**Margin comments on the linewidth of a laser whose cavity is faster than its gain**

The result. On resonance the quantum-limited linewidth is

Δν = Δν_ST / (1 + β)², with β = κ/(2γ⊥) = Δν_c/Δν_g,
Δν_ST = π η hν n_sp Δν_c² / P.

Conventions. All linewidths are full widths at half maximum in ordinary frequency. The photon number n decays at the rate κ, so Δν_c = κ/2π. The dipole amplitude decays at the rate γ⊥, so Δν_g = γ⊥/π. P is the outcoupled power and η = κ_rad/κ is the outcoupled share of the cavity loss, which gives P = η hν κ n. With N₂ excited and N₁ unexcited emitters, D = N₂ − N₁ and n_sp = N₂/D.

Premises. There is one mode, and the emitters are identical two-level systems. The photon number is large, and κ and γ⊥ are small against the optical angular frequency. The reservoirs carry no thermal photons at that frequency. Pumping, population decay and stimulated emission change each emitter's population slowly compared with γ⊥.

**1. On "keeping the polarisation".**
In the frame rotating at the common resonance, the field a and the summed dipole p obey

da/dt = −(κ/2)a + g p + F_a
dp/dt = −γ⊥ p + g D a + F_p.

Steady oscillation requires g²D = κγ⊥/2. Take the mean field real, and let y and z be the imaginary parts of a and p. A change of D multiplies the real mean field, so to first order it leaves y and z alone. Their matrix has the eigenvalues 0 and −(γ⊥ + κ/2). The zero belongs to a common rotation of field and dipoles, which nothing restores.

**2. On "the factor is squared".**
Give the field a sudden kick δy. The dipoles still hold the old phase and pull the field back. After a time long against 1/(γ⊥ + κ/2), the part that remains is

δy · γ⊥/(γ⊥ + κ/2) = δy/(1 + β).

A dipole kick δz leaves (g/γ⊥)δz/(1 + β) in the field. Every kick is thus reduced by 1 + β relative to a theory in which p follows a instantly. Diffusion adds squares of kicks, hence the second power.

**3. On "spontaneous emission noise".**
For a noise F, define its strength S by ½⟨FF† + F†F⟩ = S δ(t − t′). The field noise has S = κ/2, and the dipole noise has S = γ⊥(N₁ + N₂). With the kick weights of comment 2, apart from their common factor, the sum is

κ/2 + (g²/γ⊥)(N₁ + N₂) = κ N₂/D = κ n_sp.

One quadrature carries half of this. The phase variance therefore grows as κ n_sp t/[2n(1 + β)²], and the field correlation decays as the exponential of minus half that variance. Its Lorentzian spectrum has the width

Δν = κ n_sp / [4πn(1 + β)²].

Inserting n = P/(η hν κ) and κ = 2πΔν_c gives the result at the head.

**4. On "by dimensions".**
Treat hν as one energy. The five quantities Δν, P, hν, κ and γ⊥ contain two dimensions, energy and time, and so form three groups: Δν/κ, P/(hνκ) and β. The phase is y/√n, so linear noise theory fixes Δν ∝ 1/n. What remains is

Δν = (hν κ²/P) η n_sp f(β).

Dimensions leave f open; comment 3 supplies f = 1/[4π(1 + β)²].

At fixed P, η and n_sp, the local exponent of κ is 2/(1 + β) and that of γ⊥ is 2β/(1 + β). They add up to 2 at every β, as the dimensions demand. The exponents of η and n_sp are 1, and that of P is −1.

**5. On "good cavity" and "bad cavity".**
An equivalent form is

Δν = π η hν n_sp Δν_m² / P, with 1/Δν_m = 1/Δν_c + 1/Δν_g.

The smaller width governs.

Small β: Δν ≈ Δν_ST (1 − 2β).
Large β: Δν ≈ Δν_∞ (1 − 2/β), with Δν_∞ = π η hν n_sp Δν_g²/P.

The two leading laws cross at β = 1, where the linewidth is one quarter of either. The crossover is broad. For the Schawlow–Townes law to exceed the full result by less than a fraction ε, β must lie below √(1 + ε) − 1. For Δν_∞ to do as well, β must lie above the reciprocal of that number. With ε = 0.1 the bounds are 0.0488 and 20.5.

How does the linewidth pass from one leading law to the other? The plot shows Δν and both laws in units of Δν_∞ against β, which varies through κ while γ⊥, P, η and n_sp are held fixed. The full result stays below both laws, and between the marked bounds each of them exceeds it by more than the fraction ε = 0.1.

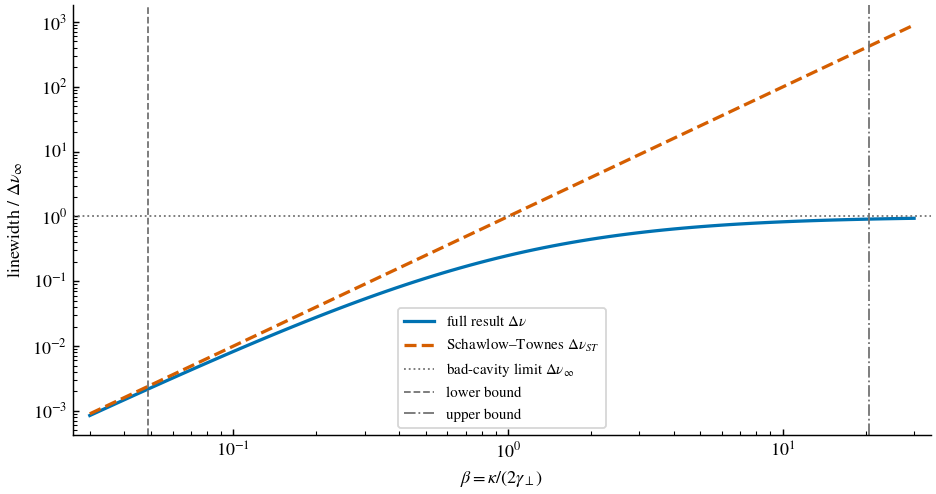

**6. On "for example".**
Consider a silver-clad plasmonic nanolaser with quantum-dot gain and Q = 20. The cladding enters through Q and η alone. The model assumes a photon energy of 1.5 eV, a homogeneous gain width hΔν_g of 15 meV, n_sp = 1.5, η = 0.1, P = 0.1 mW and 50000 identical dots. Then:

Δν_c = 18.1 THz
Δν_g = 3.63 THz
β = 5.00
n = 36.5
Δν_ST = 372 GHz
Δν = 10.3 GHz
Δν_∞ = 14.9 GHz

The correction divides the linewidth by 36.0. Yet the bad-cavity limit still exceeds the full result by the factor 1.44, so this model lies between the two regimes of comment 5.

**7. On "low Q".**
Since β = ν/(QΔν_g), the crossover lies at Q = ν/Δν_g, here 100. The ratios below hold at equal P, η and n_sp.

Q | β | Δν/Δν_ST | Δν/Δν_∞
2000 | 0.0500 | 0.907 | 0.00227
100 | 1.00 | 0.250 | 0.250
20 | 5.00 | 0.0278 | 0.694
12 | 8.33 | 0.0115 | 0.797

**8. On "n_sp is a constant".**
It is not one when κ is swept with a fixed set of N = N₁ + N₂ emitters. Let r = D/N = κγ⊥/(2g²N). Then

n_sp = (1 + 1/r)/2.

Near full inversion, r = 1 − ε gives n_sp ≈ 1 + ε/2. For small r, n_sp = (1 + r)/(2r), whose leading part varies as 1/(κγ⊥). With P and η held and r small, the linewidth then grows as κ for β ≪ 1 and falls as 1/κ for β ≫ 1.

Oscillation needs r < 1. The assumed n_sp means r = 0.500, so with the same dots, coupling and γ⊥ the model laser needs Q > 10.0. The limit Δν_∞ would be accurate to the fraction 0.1 only for Q < 4.88. These dots cannot reach that range: the laser loses threshold first.

**9. On "more loss, more linewidth".**
The answer depends on what is held fixed.

With P, η and n_sp held, Δν rises with κ and levels off at Δν_∞.

With P, κ_rad and n_sp held, extra absorption in the metal lowers η while n stays fixed. Then Δν ∝ κ/(1 + β)². This rises as κ for small β, falls as 1/κ for large β, and peaks at κ = 2γ⊥ with the value n_sp γ⊥/(8πn). The local exponent is (1 − β)/(1 + β), which is −0.667 in the model. There, added absorption narrows the line. The price is pump power: stimulated emission must supply P/η = hνκn, which grows as κ and is already 1.00 mW.

**10. On "raise the power".**
The law Δν ∝ 1/P holds inside a window. The lower edge is the power at one photon in the mode, P₁ = η hν κ. The upper edge comes from the demand that populations change slowly. If stimulated emission is the main drain on the excited dots, the pump must lift each unexcited dot at the rate κn/N₁. Equating that rate to γ⊥ gives P₂ = η hν γ⊥ N₁. The premises require P₁ ≪ P ≪ P₂. In the model P₁ = 0.00274 mW and P₂ = 3.42 mW, with the assumed power between them.

**11. On "white frequency noise".**
The single quadrature y receives half of each noise strength in comment 3. At the angular noise frequency Ω, the rate dy/dt therefore has the strength

S(Ω) = κ (n_sp γ⊥² + Ω²/2) / {2[(γ⊥ + κ/2)² + Ω²]}.

For small Ω it tends to κ n_sp/[2(1 + β)²], which divided by n is the growth rate of the phase variance in comment 3. The leading correction multiplies this by

1 + Ω² [1/(2n_sp γ⊥²) − 1/(γ⊥ + κ/2)²].

For large Ω it tends to κ/4, the strength of the field noise in one quadrature. The numerator changes regime at Ω = γ⊥√(2n_sp), the denominator at Ω = γ⊥ + κ/2. A Lorentzian line of the stated width requires 2πΔν to be small against both. In the model 2πΔν/γ⊥ = 0.00571.

**12. On "group index".**
Let a vary as exp(−iδt). Eliminating p leaves, to first order in δ,

−iδ + κ/2 − (κ/2)/(1 − iδ/γ⊥) ≈ −iδ(1 + β).

The gain slows the response of the mode by 1 + β. In a uniformly filled cavity this is the ratio of the group index with resonant gain to that without it. At threshold the amplitude gain per length is κ/(2v), where v is the group velocity without gain. The phase slope of the gain adds κ/(2γ⊥v) to the original 1/v.

**13. On "cavity pulling".**
Now let the cavity frequency ν_c differ from the gain frequency ν_g. With the noise off, steady oscillation at ν requires

[κ/2 − 2πi(ν − ν_c)] [γ⊥ − 2πi(ν − ν_g)] = g²D.

The right side is real, so the imaginary part of the left side vanishes:

ν = (ν_c + βν_g)/(1 + β).

A shift of the cavity moves the laser by 1/(1 + β) of that shift. This is the first power of the group-index factor, whereas the linewidth carries the second.

For small β the laser stays near the cavity, with ν − ν_c ≈ β(1 − β)(ν_g − ν_c). For large β it stays near the gain line, with ν − ν_g ≈ (1/β)(1 − 1/β)(ν_c − ν_g). In the model, an assumed cavity offset of 6 meV from the gain line leaves the laser 1.00 meV from it.